## The rate distribution behind a stretched exponential with exponent one half

### Premises

Traps in the gate insulator of a transistor, and at its interface with the semiconductor, have captured electrons under a gate bias. The bias is removed at $t=0$. The threshold shift $\Delta V(t)$, measured from the fully recovered threshold voltage, then decays as the traps empty. Three premises define the problem.

1. **Independent first-order emission.** Each class $i$ of traps empties at its own constant rate $k_i>0$, without recapture or exchange with other classes. Its areal density of excess electrons obeys $dn_i/dt=-k_in_i$, so that $n_i(t)=n_i(0)e^{-k_it}$.
2. **Linear electrostatics.** The insulator is planar, with uniform permittivity $\varepsilon$. Threshold corresponds to a fixed potential and field at the semiconductor surface, and all other charges stay constant.
3. **Form of the transient.** For all $t\ge0$ the normalised shift is

$$\phi(t)\equiv\frac{\Delta V(t)}{\Delta V(0)}=\exp\left(-\sqrt{t/t_0}\right),\qquad t_0>0. \tag{1}$$

Let class $i$ lie at a distance $d_i$ from the gate, and let $q$ be the elementary charge. By Gauss's law its charge $-qn_i$ changes the field between itself and the gate by $qn_i/\varepsilon$. To keep the semiconductor at threshold, the gate voltage must rise by $qn_id_i/\varepsilon$. Adding the classes gives

$$\phi(t)=\sum_i w_i\,e^{-k_it},\qquad w_i=\frac{n_i(0)\,d_i}{\sum_j n_j(0)\,d_j}.$$

The weights are non-negative and add to one. They measure shares of the initial threshold shift, so a trap counts in proportion to its initial occupation and to its distance from the gate. Allowing a continuum of rates, we write

$$\phi(t)=\int_0^\infty g(k)\,e^{-kt}\,dk, \tag{2}$$

where $g(k)\,dk$ is the weight between $k$ and $k+dk$. Angle brackets will denote averages over $g$. The problem is to find a non-negative $g$ for which Eq. (2) equals Eq. (1).

### An auxiliary integral

The exponent of Eq. (2) is linear in $t$, whereas that of Eq. (1) is linear in $\sqrt t$. We therefore need to write $e^{-a}$ as a superposition of exponentials in $a^2$. For $a\ge0$ define

$$J(a)=\int_0^\infty\exp\left(-u^2-\frac{a^2}{4u^2}\right)du.$$

The integrand is bounded by $e^{-u^2}$. By dominated convergence $J$ is thus continuous, including at $a=0$, where it is the Gaussian integral $J(0)=\sqrt\pi/2$.

On any interval $0<a_1\le a\le a_2$, the magnitude of the $a$-derivative of the integrand is bounded by the integrable function $(a_2/2u^2)\exp(-u^2-a_1^2/4u^2)$. We may then differentiate under the integral sign:

$$J'(a)=-\int_0^\infty\frac{a}{2u^2}\exp\left(-u^2-\frac{a^2}{4u^2}\right)du.$$

Substitute $v=a/(2u)$, for which $dv=-a\,du/(2u^2)$. The limits are interchanged, and so are the two terms in the exponent, since $u^2=a^2/(4v^2)$ and $a^2/(4u^2)=v^2$. Hence

$$J'(a)=-\int_0^\infty\exp\left(-\frac{a^2}{4v^2}-v^2\right)dv=-J(a).$$

The solution with the known value at $a=0$ is $J(a)=(\sqrt\pi/2)\,e^{-a}$, that is,

$$e^{-a}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2}\exp\left(-\frac{a^2}{4u^2}\right)du. \tag{3}$$

### The density of rates

Setting $a=\sqrt{t/t_0}$ in Eq. (3) gives

$$\phi(t)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2}\exp\left(-\frac{t}{4t_0u^2}\right)du. \tag{4}$$

This is a superposition of simple exponentials in $t$. The label $u$ carries the weight $(2/\sqrt\pi)e^{-u^2}du$ and is related to the rate by

$$k=\frac{1}{4t_0u^2},\qquad u=\frac{1}{2\sqrt{kt_0}},\qquad\left|\frac{du}{dk}\right|=\frac{1}{4\sqrt{t_0}\,k^{3/2}}.$$

The map is one-to-one on the positive axis, so $g(k)=(2/\sqrt\pi)e^{-u^2}|du/dk|$, or

$$\boxed{g(k)=\frac{1}{2\sqrt{\pi t_0}\;k^{3/2}}\exp\left(-\frac{1}{4kt_0}\right)} \tag{5}$$

This density is positive for every $k>0$. Rates above a value $K$ correspond to $u<1/(2\sqrt{Kt_0})$, so their combined weight is

$$W(K)=\int_K^\infty g(k)\,dk=\operatorname{erf}\left(\frac{1}{2\sqrt{Kt_0}}\right), \tag{6}$$

where $\operatorname{erf}z=(2/\sqrt\pi)\int_0^z e^{-u^2}du$. As $K\to0$, $W\to1$, which confirms that $g$ is normalised.

The solution is unique. To see this, put $y=e^{-kt_0}$, which lies between 0 and 1. The values $\phi(mt_0)=\langle y^m\rangle$, with $m=0,1,2,\dots$, fix the average of every polynomial in $y$. By the Weierstrass approximation theorem they fix the average of every continuous function on $[0,1]$, and hence the distribution itself. In particular, no finite set of discrete rates reproduces Eq. (1) at all times.

### Peak and median

The weight per unit interval of $\ln k$ is

$$k\,g(k)=\frac{u\,e^{-u^2}}{\sqrt\pi}. \tag{7}$$

Its derivative with respect to $u$ is proportional to $1-2u^2$, so the maximum lies at $u^2=1/2$. On a logarithmic axis the spectrum therefore peaks at $k=1/(2t_0)$.

Each rate has a time constant $\tau=1/k=4t_0u^2$. By Eq. (6), the weight of time constants shorter than $\tau$ is $\operatorname{erf}\sqrt{\tau/(4t_0)}$. This equals one half at $u=u_m$, where $\operatorname{erf}u_m=1/2$. The root is $u_m$ = 0.477, and the median time constant $\tau_m=4u_m^2t_0$ is 0.910 times $t_0$.

### The mean time

Moments of $\tau$ follow from the Gaussian weight by the substitution $z=u^2$:

$$\langle\tau^p\rangle=\frac{2(4t_0)^p}{\sqrt\pi}\int_0^\infty u^{2p}e^{-u^2}du=\frac{(4t_0)^p}{\sqrt\pi}\,\Gamma\left(p+\tfrac12\right),\qquad p>-\tfrac12. \tag{8}$$

With $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(5/2)=3\sqrt\pi/4$, we obtain $\langle\tau\rangle=2t_0$ and $\langle\tau^2\rangle=12t_0^2$. The standard deviation of the time constants is $\sqrt8\,t_0$.

The integrated mean time is defined as the area under $\phi$. The integrand of Eq. (2) is non-negative, so the order of integration may be exchanged, and

$$\int_0^\infty\phi(t)\,dt=\int_0^\infty\frac{g(k)}{k}\,dk=\langle\tau\rangle=2t_0. \tag{9}$$

Direct integration of Eq. (1) with $t=t_0s^2$ gives the same result, $2t_0\int_0^\infty s\,e^{-s}ds=2t_0$.

### The mean rate

The mean rate corresponds to $p=-1$, for which the integral in Eq. (8) diverges at $u=0$. To find how it diverges, stop at a rate $K$ and write $u_K=1/(2\sqrt{Kt_0})$. Integration by parts gives

$$M(K)\equiv\int_0^K k\,g(k)\,dk=\frac{1}{2\sqrt\pi\,t_0}\int_{u_K}^\infty\frac{e^{-u^2}}{u^2}\,du=\frac{1}{2\sqrt\pi\,t_0}\left[\frac{e^{-u_K^2}}{u_K}-2\int_{u_K}^\infty e^{-u^2}du\right].$$

In terms of $K$ and Eq. (6),

$$M(K)=\sqrt{\frac{K}{\pi t_0}}\,\exp\left(-\frac{1}{4Kt_0}\right)-\frac{1-W(K)}{2t_0}. \tag{10}$$

For $Kt_0\to\infty$ this grows as $\sqrt{K/(\pi t_0)}$. **The mean rate is infinite, although the mean time is finite.** The tail $g\propto k^{-3/2}$ falls fast enough to be normalised, but too slowly to have a first moment.

At any later time the mean rate is finite. The shift remaining at $t>0$ has the normalised density $g(k)e^{-kt}/\phi(t)$, in which the fast components are suppressed. Differentiating Eq. (2) identifies its mean rate with the logarithmic slope of the transient:

$$\bar k(t)=\frac{1}{\phi(t)}\int_0^\infty k\,g(k)\,e^{-kt}\,dk=-\frac{\phi'(t)}{\phi(t)}=\frac{1}{2\sqrt{t\,t_0}}. \tag{11}$$

The divergence of $\langle k\rangle$ is thus the infinite initial slope of Eq. (1). The recovery slows down because the fast traps empty first, while every individual rate stays constant.

Suppose now that the rates have an upper limit $K$, and that Eq. (5) holds below it after division by $1-W(K)$. Call the resulting transient $\phi_<$, and call the normalised transient of the removed part $\phi_>$. Then $\phi=(1-W)\phi_<+W\phi_>$. Both parts lie between 0 and 1, so

$$|\phi-\phi_<|=W\,|\phi_>-\phi_<|\le W(K)\le\frac{1}{\sqrt{\pi Kt_0}}, \tag{12}$$

where the last step uses $\operatorname{erf}z\le2z/\sqrt\pi$. The upper limit changes the transient by at most $W(K)$ at any time, and it gives the finite mean rate $M(K)/[1-W(K)]$.

### Activation energies

Add the premise that emission is thermally activated, $k=\nu\exp(-E/k_BT)$, with one prefactor $\nu$ for all traps. Here $E$ is the activation energy, $T$ the temperature and $k_B$ Boltzmann's constant. Since $|d\ln k/dE|=1/(k_BT)$, the weight per unit energy is $D(E)=k\,g(k)/(k_BT)$. Define

$$E_p=k_BT\ln(2\nu t_0),\qquad x=\frac{E-E_p}{k_BT}.$$

Then $u^2=e^x/2$, and Eq. (7) becomes

$$D(E)=\frac{1}{\sqrt{2\pi}\,k_BT}\exp\left(\frac x2-\frac{e^x}{2}\right). \tag{13}$$

The distribution peaks at $E_p$. It falls as $\exp(E/2k_BT)$ towards low energies and as a double exponential towards high energies. Restricting it to $E\ge0$ imposes the upper limit $K=\nu$, so Eq. (13) is then divided by $1-W(\nu)$ and the bound (12) applies.

### Illustration: threshold recovery of an Al₂O₃/GaN transistor

Consider a model Al₂O₃/GaN insulated-gate transistor that obeys the three premises with $t_0$ = 100 s and has an assumed initial shift $\Delta V(0)$ = 0.5 V. The numbers below belong to this model.

The integrated mean time is 200 s, the standard deviation of the time constants is 283 s, and their median is 91.0 s. The spectrum on a logarithmic axis peaks at a rate of 0.00500 s⁻¹.

The table divides the shift among bands of time constants. The initial shares follow from Eq. (6). The later ones follow from Eq. (4), integrated between the values $u=\sqrt{\tau/(4t_0)}$ at the band edges.

| Time constant (s) | Shift at $t=0$ (mV) | Shift at 1 s (mV) | Shift at 100 s (mV) |
|---|---|---|---|
| below 1 | 28.2 | 2.5 | 0 |
| 1 to 10 | 60.3 | 44.9 | 0 |
| 10 to 100 | 171.8 | 166.3 | 21.1 |
| 100 to 1000 | 227.1 | 226.1 | 151.1 |
| above 1000 | 12.7 | 12.7 | 11.7 |
| all, from Eq. (1) | 500.0 | 452.4 | 183.9 |

A first reading taken 1 s after the bias is removed misses 9.52 % of the initial shift. By Eq. (11), the mean rate of the remaining shift is 0.0500 s⁻¹ at that moment and has fallen to 0.00500 s⁻¹ at $t=t_0$.

The plot below shows the remaining shift per unit interval of $\ln k$, $\Delta V(0)\,k\,g(k)\,e^{-kt}$, at $t=0$ and after 1 s, 10 s and 100 s, for $t_0$ = 100 s and $\Delta V(0)$ = 0.5 V. The initial spectrum peaks at $k=1/(2t_0)$ and falls steeply towards slow rates, but only as $k^{-1/2}$ towards fast ones. Emission removes this tail above $k\approx1/t$ and leaves the slowest traps almost untouched, so the peak moves to lower rates as the shift decays.

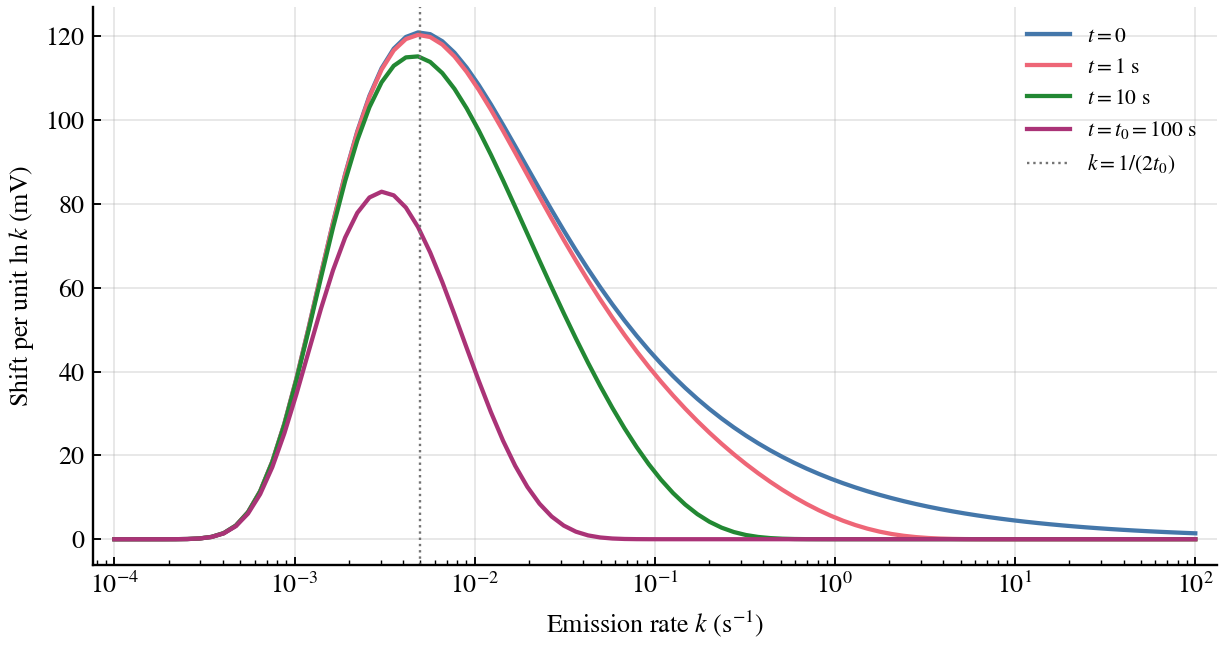

The shift reaches a fraction $f$ of its initial value at $t=t_0\ln^2(1/f)$. For $f$ = 0.01 this takes 2121 s. A single exponential with the same integrated mean time reaches that fraction sooner, at $2t_0\ln(1/f)$ = 921 s.

At $T$ = 300 K and with an assumed prefactor $\nu$ = 10¹² s⁻¹, the activation energies peak at $E_p$ = 0.851 eV. Excluding rates above $\nu$ changes the normalised transient by at most 5.64 × 10⁻⁸, and it replaces the infinite mean rate by 5.64 × 10⁴ s⁻¹. By Eq. (10) this mean rate grows as $\sqrt\nu$ for $\nu t_0\gg1$, whereas the bound (12) on the change in the transient shrinks as $1/\sqrt\nu$.